Question: How can two repelling holes pair up at undercoordinated oxygen in zinc tin oxide?

Two holes on one defect repel each other, yet I am asked to show that they can prefer sharing a defect to sitting on two separate ones. Here is the problem.

A model of amorphous zinc tin oxide contains identical, independent sites, each made of two neighbouring undercoordinated O²⁻ ions. The two ions share a filled bonding orbital and an antibonding orbital from which n = 0, 1 or 2 electrons can be removed. The site then holds n holes and has bond order n/2, so n = 2 is the peroxide unit O₂²⁻.

Let Q be the shortening of the O–O distance, d = d₀ − Q. Each hole pulls the two atoms together with a force F, the surrounding network resists as a harmonic spring of stiffness K, and two holes on one site repel with energy U. None of F, K and U depends on n or Q, and the nuclei are classical. All five values below are assumed parameters, so the results belong to the model and are not measured properties of the oxide.

• O–O distance without holes: d₀ = 3.0 Å
• Antibonding level above the valence-band edge at n = 0, Q = 0: ε = 0.20 eV
• Repulsion: U = 2.0 eV
• Force per hole: F = 3.0 eV/Å
• Stiffness: K = 4.0 eV/Å²

(a) Find the relaxed distance and energy for each n.
(b) Do two holes prefer one site or two? At what stiffness does the answer change?
(c) Starting from two singly occupied sites, how much distortion energy is needed before a hole can move from one to the other at constant energy?
(d) Where are the charge transition levels?
(e) At T = 300 K, what fraction of the sites holds a single hole when the mean occupation is one? How far does the Fermi level move when the mean occupation rises from 1/2 to 3/2?

Where does the attraction come from?

Answer

The attraction comes from the spring. The force on it grows as n, so the energy gained by relaxing grows as n². Two holes on one site gain four times the relaxation energy of a single hole, whereas two holes on separate sites gain twice that energy. The difference competes with U.

(a) Relaxing one site

Measure electron energies upward from the valence-band edge, and take the undistorted site without holes as the zero of energy. Moving an electron from the level ε to the band edge changes the energy by −ε. There are n(n − 1)/2 pairs of holes, and a constant force nF along Q has the potential energy −nFQ. Hence

E(n, Q) = −nε + U n(n − 1)/2 − nFQ + KQ²/2.

Equilibrium requires ∂E/∂Q = −nF + KQ = 0, and this is a minimum because K > 0. The relaxed displacement and energy are

Qₙ = nF/K,

Eₙ = −nε + U n(n − 1)/2 − (1/2)n²F²/K.

The two scales of the problem are

F/K = (3.0 eV/Å)/(4.0 eV/Å²) = 0.750 Å,

F²/K = (3.0 eV/Å)²/(4.0 eV/Å²) = 2.25 eV.

They give

n = 0: d = 3.0 Å, E₀ = 0,
n = 1: d = 2.25 Å, E₁ = −ε − (1/2)F²/K = -1.325 eV,
n = 2: d = 1.50 Å, E₂ = −2ε + U − 2F²/K = -2.900 eV.

(b) The effective correlation energy

Define U_eff as the energy change when two relaxed, singly occupied sites turn into one peroxide site and one site without holes:

U_eff = E₂ + E₀ − 2E₁.

The terms in ε cancel, the repulsion contributes U, and relaxation contributes −2F²/K + F²/K = −F²/K. Therefore

U_eff = U − F²/K = 2.0 eV − 2.25 eV = −0.250 eV.

Pairing lowers the energy when F²/K exceeds U, as it does here. In this reaction the repulsion rises by 2.0 eV and the elastic energy rises by F²/K = 2.25 eV, while the coupling term −nFQ falls by 2F²/K = 4.50 eV and pays for both.

At fixed F and U, the sign of U_eff changes at

K_c = F²/U = 4.50 eV/Å².

A site stiffer than this, meaning more than 12.5 % above the assumed K, keeps its holes apart.

(c) The distortion needed for the transfer

Call the sites a and b, and take the electronic coupling between them as vanishingly small, so that each assignment of holes has its own energy surface. At fixed displacements, moving the hole from b to a changes the energy by

E(2, Q_a) + E(0, Q_b) − E(1, Q_a) − E(1, Q_b) = U − F(Q_a − Q_b).

At the starting geometry Q_a = Q_b = F/K, so a transfer with the atoms frozen costs the full repulsion U. The two surfaces cross where Q_a − Q_b = U/F.

Write Q_a = F/K + x_a and Q_b = F/K + x_b. The energy of the two singly occupied sites then lies K(x_a² + x_b²)/2 above its minimum. Under the constraint x_a − x_b = U/F, this is smallest for x_a = −x_b = (1/2)U/F = 0.333 Å. The lowest crossing point therefore lies at

E_× = KU²/(4F²) = (2.0 eV)²/(4 × 2.25 eV) = 0.444 eV

above the separated holes. Seen from the paired state, the same point lies at E_× − U_eff = 0.694 eV. Both arrangements are thus local minima, with a barrier between them.

(d) Charge transition levels

Let the removed electrons go to a reservoir at the Fermi level E_F. The stable charge state is the one with the lowest Ωₙ = Eₙ + nE_F, and a transition level is the value of E_F at which two of the Ωₙ are equal. Labelling each state by its charge relative to the site without holes,

E(+/0) = −E₁ = ε + (1/2)F²/K = 1.325 eV,

E(2+/+) = E₁ − E₂ = ε − U + (3/2)F²/K = 1.575 eV.

Their difference is E(+/0) − E(2+/+) = U_eff. With U_eff negative the order is inverted: as E_F falls, the second hole becomes favourable before the first does. Indeed

Ω₁ − (Ω₀ + Ω₂)/2 = −U_eff/2 > 0

for every E_F, so at least one of Ω₀ and Ω₂ lies below Ω₁. The ground state switches directly from n = 0 to n = 2 when E_F drops through

E* = E(2+/0) = −E₂/2 = ε − U/2 + F²/K = 1.450 eV.

(e) Occupations in thermal equilibrium

The state n = 1 has two spin orientations, while n = 0 and n = 2 are closed shells. All three parabolas have the curvature K, so the thermal integral over Q gives each the same factor, which cancels from the probabilities. With k the Boltzmann constant, define

y = exp[(E* − E_F)/(kT)], s = exp[U_eff/(2kT)].

Since E₁ + E* = −U_eff/2, the grand canonical weights of n = 0, 1, 2 are 1, 2sy and y². The mean occupation is

⟨n⟩ = (2sy + 2y²)/(1 + 2sy + y²).

Setting ⟨n⟩ = 1 gives y = 1, that is E_F = E*. The fraction of singly occupied sites is then

p₁ = s/(1 + s).

With kT = 25.9 meV we have U_eff/(2kT) = −4.84 and s = 0.00794, so p₁ = 0.788 %. The remaining sites divide equally, 49.6 % as peroxide and 49.6 % without holes.

For a general mean occupation, y is the positive root of

(2 − ⟨n⟩)y² + 2(1 − ⟨n⟩)sy − ⟨n⟩ = 0.

At ⟨n⟩ = 3/2 this root is y = s + √(s² + 3), and at ⟨n⟩ = 1/2 it is the reciprocal of that value. Between the two fillings the Fermi level therefore falls by

ΔE_F = 2kT ln[s + √(s² + 3)] = 28.6 meV.

For comparison, switch off the coupling to the lattice by setting F = 0. Then U_eff = U, and the same formula gives ΔE_F = 2.04 eV. With relaxation, the sites of this model take up holes in pairs by forming peroxide, and over this range of filling they pin the Fermi level within 14.3 meV of E* = 1.450 eV above the valence-band edge.

Would the sites still take up holes in pairs if the network were stiffer? The plot shows ⟨n⟩ against E_F at T = 300 K for three stiffnesses, with ε, U and F held fixed. At the assumed K = 4.0 eV/Å² the occupation jumps from 0 to 2 in one sharp step as E_F drops through E*; at K_c = 4.5 eV/Å² the step is broader, and at 6.0 eV/Å² the holes enter one at a time, with a plateau at ⟨n⟩ = 1 whose width is about U_eff = 0.50 eV.

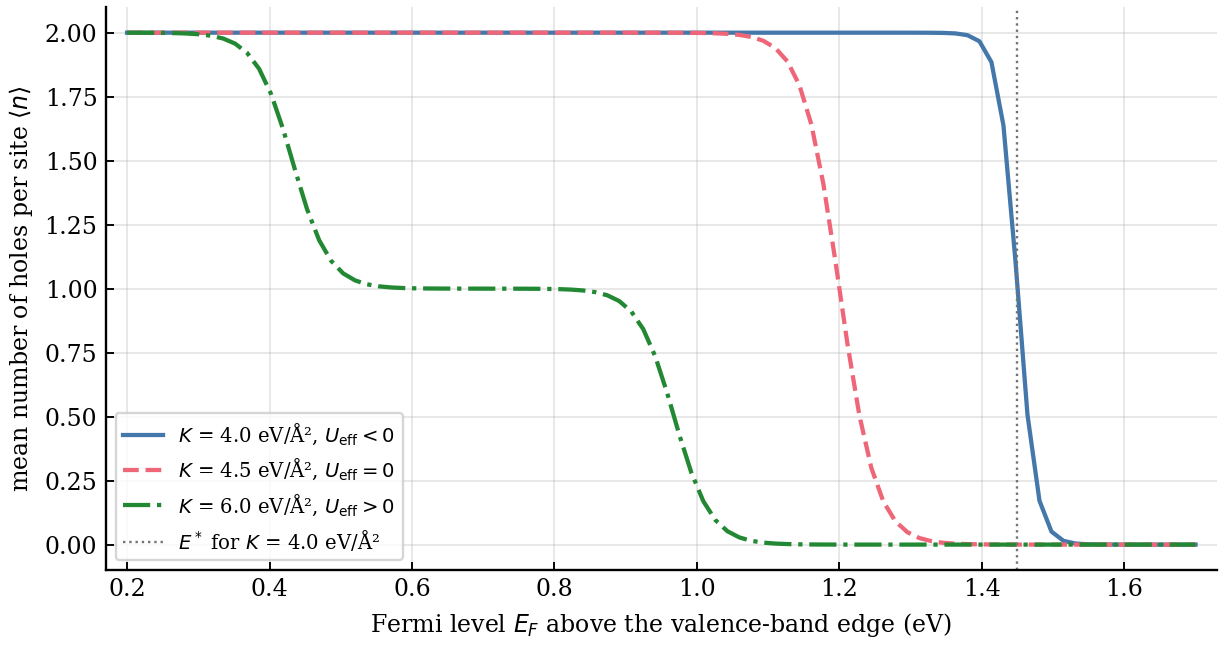

